\section*{What is counted}

I want the rate at which mercury-sensitised excitation activates silane and ammonia in a silicon nitride reactor. A lamp photon lifts a mercury atom to the upper level of its resonance line. The excited atom, Hg$^*$, either radiates or gives up its energy in a collision:
\begin{equation}
\begin{aligned}
\mathrm{Hg}+h\nu &\rightarrow \mathrm{Hg}^*, & \mathrm{Hg}^* &\rightarrow \mathrm{Hg}+h\nu,\\
\mathrm{Hg}^*+\mathrm{SiH_4} &\rightarrow \text{quenched}, & \mathrm{Hg}^*+\mathrm{NH_3} &\rightarrow \text{quenched},\\
\mathrm{Hg}^*+\text{buffer} &\rightarrow \text{quenched}. & &
\end{aligned}
\end{equation}

All densities are numbers per volume. I write $M_s$, $M_a$ and $B$ for silane, ammonia and buffer gas, and $k_s$, $k_a$, $k_b$ for their quenching coefficients. The radiative decay rate of an isolated Hg$^*$ is $A$. The reactive yields $\phi_s$ and $\phi_a$ are the fractions of silane and ammonia quenches that break the molecule into reactive fragments. Each such event counts as one activation; later radical reactions are not counted.

The absorbed intensity $I_{\rm abs}$ is the number of \emph{lamp} photons absorbed by mercury per volume and time, averaged over the reactor volume $V$. A photon that mercury emits and mercury absorbs again is not counted in $I_{\rm abs}$ a second time. The position of the escape factor in the final formula depends on this convention.

\section*{Premises}

\begin{enumerate}
\item The lamp is steady, and so is the excited population.
\item Gas densities, temperature and quenching coefficients are uniform in $V$ and fixed in time.
\item So few mercury atoms are excited that the ground-state density, and with it the absorption of resonance light, is treated as fixed.
\item Hg$^*$ is lost by the listed processes; its transport and its deactivation at walls are left out.
\item A quench ends the excitation. Buffer quenches, and the unreactive share of precursor quenches, activate nothing afterwards.
\item An emitted photon keeps no memory of how its atom was excited. It is either absorbed by another mercury atom in $V$ or lost. Loss at a wall counts as escape.
\end{enumerate}

\section*{Local balance with radiation trapping}

Let $n(\mathbf r)$ be the density of Hg$^*$ and $S(\mathbf r)$ the local absorption rate of lamp photons per volume. By premise 2 each excited atom is quenched at the total rate
\begin{equation}
Q=k_sM_s+k_aM_a+k_bB .
\label{eq:Q}
\end{equation}
Let $K(\mathbf r,\mathbf r')\,d^3r$ be the probability that a photon emitted at $\mathbf r'$ is next absorbed by mercury in the volume element at $\mathbf r$. Photons emitted at $\mathbf r'$ escape with the probability that remains,
\begin{equation}
p(\mathbf r')=1-\int_V K(\mathbf r,\mathbf r')\,d^3r .
\label{eq:p}
\end{equation}
In the steady state, loss of Hg$^*$ at $\mathbf r$ equals its production by lamp light and by reabsorbed light:
\begin{equation}
(A+Q)\,n(\mathbf r)=S(\mathbf r)+A\int_V K(\mathbf r,\mathbf r')\,n(\mathbf r')\,d^3r' .
\label{eq:local}
\end{equation}

I integrate this over $\mathbf r$. In the last term I exchange the order of integration, which is allowed because the integrand is nonnegative, and insert \eqref{eq:p}:
\begin{equation}
(A+Q)\int_V n\,d^3r=\int_V S\,d^3r+A\int_V\bigl[1-p(\mathbf r')\bigr]n(\mathbf r')\,d^3r' .
\label{eq:integrated}
\end{equation}
The term $A\int n\,d^3r$ appears on both sides and cancels. What is left contains the emission rate weighted with the escape probability. I therefore define the escape factor as the mean over all emissions,
\begin{equation}
g=\frac{\int_V p\,n\,d^3r}{\int_V n\,d^3r},\qquad 0\le g\le 1 ,
\label{eq:g}
\end{equation}
and the mean excited density as $\bar n=V^{-1}\int_V n\,d^3r$. Since $I_{\rm abs}=V^{-1}\int_V S\,d^3r$, equation \eqref{eq:integrated} divided by $V$ becomes
\begin{equation}
(Q+gA)\,\bar n=I_{\rm abs},
\qquad
\bar n=\frac{I_{\rm abs}}{Q+gA}.
\label{eq:nbar}
\end{equation}
Trapping thus replaces the atomic decay rate $A$ by $gA$: an emission followed by reabsorption moves an excitation without removing it.

\section*{From excited atoms to activated precursors}

Silane quenches Hg$^*$ at the mean rate $k_sM_s\bar n$ per volume, and the fraction $\phi_s$ of these events is reactive. The same holds for ammonia with its own coefficients. With \eqref{eq:nbar},
\begin{equation}
R_s=\frac{\phi_s k_sM_s\,I_{\rm abs}}{Q+gA},\qquad
R_a=\frac{\phi_a k_aM_a\,I_{\rm abs}}{Q+gA}.
\label{eq:channels}
\end{equation}

To obtain one formula for the mixed precursor, I set $M=M_s+M_a$ and define the density-weighted coefficient and the quench-weighted yield
\begin{equation}
k_q=\frac{k_sM_s+k_aM_a}{M},\qquad
\phi=\frac{\phi_sk_sM_s+\phi_ak_aM_a}{k_sM_s+k_aM_a}.
\label{eq:lump}
\end{equation}
Then $\phi k_qM=\phi_sk_sM_s+\phi_ak_aM_a$ and $Q=k_qM+k_bB$. Adding the two rates in \eqref{eq:channels} gives
\begin{equation}
\boxed{R=R_s+R_a=\phi\,I_{\rm abs}\,
\frac{k_qM}{k_qM+k_bB+gA}}
\label{eq:result}
\end{equation}
The fraction is the quenching yield: the number of precursor quenches per absorbed lamp photon. The weights in \eqref{eq:lump} differ because $k_q$ averages over molecules, whereas $\phi$ averages over quenching events.

\section*{Check by following the photons}

I can recover the denominator without the integrated balance when $p$ has the same value $g$ everywhere. An excited atom then starts another excitation with probability
\begin{equation}
w=\frac{(1-g)A}{A+Q}.
\label{eq:w}
\end{equation}
This is the probability of emission, $A/(A+Q)$, times that of reabsorption, $1-g$. For $Q>0$ we have $w<1$, so the mean number of excitations started by one lamp photon is the convergent geometric sum
\begin{equation}
\mathcal N=\sum_{m=0}^{\infty}w^m=\frac{1}{1-w}=\frac{A+Q}{Q+gA}.
\label{eq:N}
\end{equation}
Each excitation ends in a precursor quench with probability $k_qM/(A+Q)$. The product with $\mathcal N$ is
\begin{equation}
\frac{k_qM}{A+Q}\,\frac{A+Q}{Q+gA}=\frac{k_qM}{k_qM+k_bB+gA},
\end{equation}
in agreement with \eqref{eq:result}.

The sum also fixes the bookkeeping. If I counted every absorption event, the source would be $\mathcal N I_{\rm abs}$ and the matching denominator would be $Q+A$. Combining that larger source with $Q+gA$ would count trapping twice.

\section*{What the escape factor depends on}

Definition \eqref{eq:g} contains the profile $n(\mathbf r)$, which itself depends on $Q$ through \eqref{eq:local}. Two cells of equal volume make this explicit. Lamp light enters cell 1. Photons emitted in the cells escape with probabilities $p_1$ and $p_2$, and a photon crosses to the other cell and is absorbed there with probability $c$ in either direction. The remaining photons are reabsorbed where they were emitted. For cell 2 the balance reads
\begin{equation}
(A+Q)n_2=A\,c\,n_1+A(1-p_2-c)n_2 ,
\end{equation}
so that
\begin{equation}
\rho=\frac{n_2}{n_1}=\frac{cA}{Q+(p_2+c)A},\qquad
g=\frac{p_1+p_2\rho}{1+\rho}.
\label{eq:cells}
\end{equation}
As $Q$ grows without bound, $\rho\to0$ and $g\to p_1$: excitations are quenched in the cell where the lamp created them. For $c>0$ and $p_1\ne p_2$, $g$ therefore changes with gas density. If $p$ is uniform, \eqref{eq:g} gives $g=p$ for every profile, and $g$ is independent of quenching. Formula \eqref{eq:result} holds in both cases, provided $g$ belongs to the conditions at which $R$ is evaluated.

\section*{Consequences for a silane--ammonia feed}

\paragraph{Ratio of activated species.} Dividing the two rates in \eqref{eq:channels} gives
\begin{equation}
\frac{R_a}{R_s}=\frac{\phi_ak_a}{\phi_sk_s}\,\frac{M_a}{M_s}.
\label{eq:ratio}
\end{equation}
Lamp intensity, buffer and trapping cancel. At fixed coefficients and yields, I set this ratio through the feed ratio.

\paragraph{Adding ammonia.} I keep $I_{\rm abs}$, $g$, $M_s$ and $B$ fixed and write $L=k_bB+gA$ for the losses that bypass the precursors. The derivative of $R_s$ with respect to $M_a$ is $-k_aR_s/(Q+gA)$, so ammonia takes excitation away from silane. For the total rate the quotient rule gives
\begin{equation}
\frac{\partial R}{\partial M_a}=I_{\rm abs}k_a\,
\frac{\phi_a(k_sM_s+L)-\phi_sk_sM_s}{(k_sM_s+k_aM_a+L)^2}.
\label{eq:dR}
\end{equation}
The total rises if $\phi_a(k_sM_s+L)>\phi_sk_sM_s$. The ammonia channel then gains more than the silane channel loses.

\paragraph{Reading a density series.} At fixed precursor composition, $B$, $I_{\rm abs}$ and $g$, the reciprocal of \eqref{eq:result} is linear in $1/M$:
\begin{equation}
\frac1R=\frac{1}{\phi I_{\rm abs}}\left(1+\frac{k_bB+gA}{k_q}\,\frac1M\right).
\label{eq:SV}
\end{equation}
The slope divided by the intercept is $(k_bB+gA)/k_q$. Without buffer it is $gA/k_q$. Reading it as $A/k_q$ would return $k_q/g$, an overestimate by the factor $1/g$ for $0<g<1$.

\paragraph{High pressure.} At fixed composition and $I_{\rm abs}$, $k_qM$ and $k_bB$ grow in proportion to pressure, while $gA$ cannot exceed $A$. Hence
\begin{equation}
R\to\phi I_{\rm abs}\,\frac{k_qM}{k_qM+k_bB},
\end{equation}
where the density ratio $B/M$ stays fixed. Pressure suppresses the escape loss; the buffer loss remains.

\section*{Numerical illustration}

I take a model silicon nitride reactor at 500 K. Silane, ammonia and buffer gas together have a pressure of 100 Pa, with mole fractions 0.02, 0.4 and 0.580. Mercury has a density of 10¹³ cm$^{-3}$ and absorbs 10¹⁴ lamp photons per cm$^3$ and second.

The kinetic parameters are assumed: $A=$ 10⁷ s$^{-1}$, $g=$ 0.02, $k_s=$ 3 × 10⁻¹⁰ cm$^3$ s$^{-1}$, $k_a=$ 3 × 10⁻¹¹ cm$^3$ s$^{-1}$, $k_b=$ 10⁻¹² cm$^3$ s$^{-1}$, $\phi_s=$ 0.8 and $\phi_a=$ 0.5. The resulting rates belong to this model.

The ideal-gas law gives a total density $p_{\rm tot}/(k_{\rm B}T)=$ 1.45 × 10¹⁶ cm$^{-3}$. Multiplying by the mole fractions and coefficients gives the loss rates per excited atom. Dividing each by $Q+gA$ gives the fate of an absorbed lamp photon:

\begin{center}
\begin{tabular}{lcc}
Final loss & Rate (s$^{-1}$) & Fraction \\
\hline
Quenched by silane & 8.69 × 10⁴ & 0.185 \\
Quenched by ammonia & 1.74 × 10⁵ & 0.371 \\
Quenched by buffer & 8400 & 0.0179 \\
Escaped as light & 2.00 × 10⁵ & 0.426
\end{tabular}
\end{center}

From \eqref{eq:lump}, $k_q=$ 4.29 × 10⁻¹¹ cm$^3$ s$^{-1}$ and $\phi=$ 0.600. The quenching yield, the sum of the first two fractions, is 0.556. Equation \eqref{eq:result} then gives
\begin{center}
$R=$ 3.33 × 10¹³ cm$^{-3}$ s$^{-1}$,
\end{center}
of which 1.48 × 10¹³ cm$^{-3}$ s$^{-1}$ is silane activation and 1.85 × 10¹³ cm$^{-3}$ s$^{-1}$ is ammonia activation. Their ratio is $R_a/R_s=$ 1.25. The condition below \eqref{eq:dR} is met, so a little more ammonia at otherwise fixed conditions raises $R$ while lowering $R_s$.

Setting $g=1$ at the same $I_{\rm abs}$ would give 1.52 × 10¹² cm$^{-3}$ s$^{-1}$. Trapping thus multiplies the activation rate by 21.9, which equals $\mathcal N$ in \eqref{eq:N}. The mean excited density is 2.13 × 10⁸ cm$^{-3}$, a fraction 2.13 × 10⁻⁵ of the mercury, consistent on average with the weak-excitation premise.

The activation rate $R$ is plotted against total pressure for $g=$ 0.02 and $g=1$, with $g$ held fixed along each curve and with temperature, mole fractions and $I_{\rm abs}$ as above. Both curves rise towards the same limit, $\phi I_{\rm abs}k_qM/(k_qM+k_bB)=$ 5.81 × 10¹³ cm$^{-3}$ s$^{-1}$, but with trapping the rise comes at lower pressure.

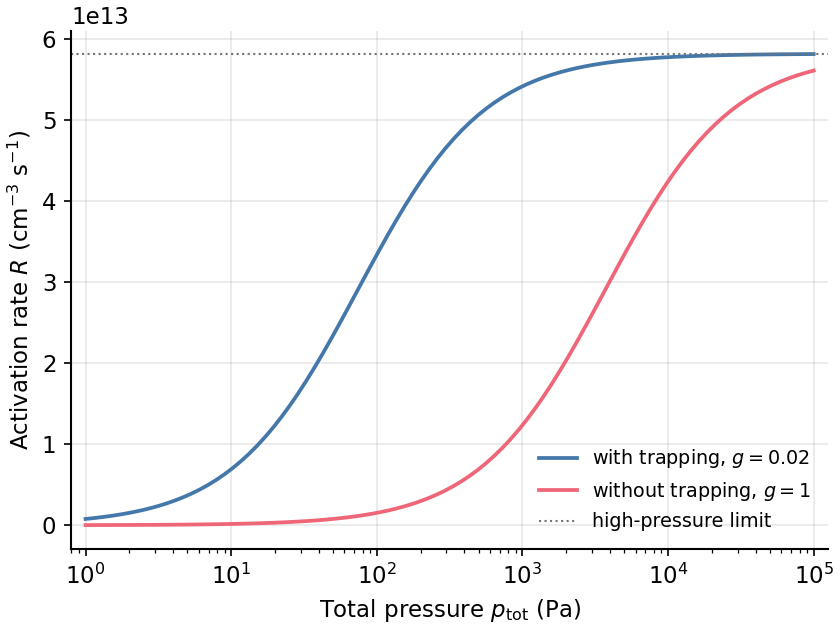

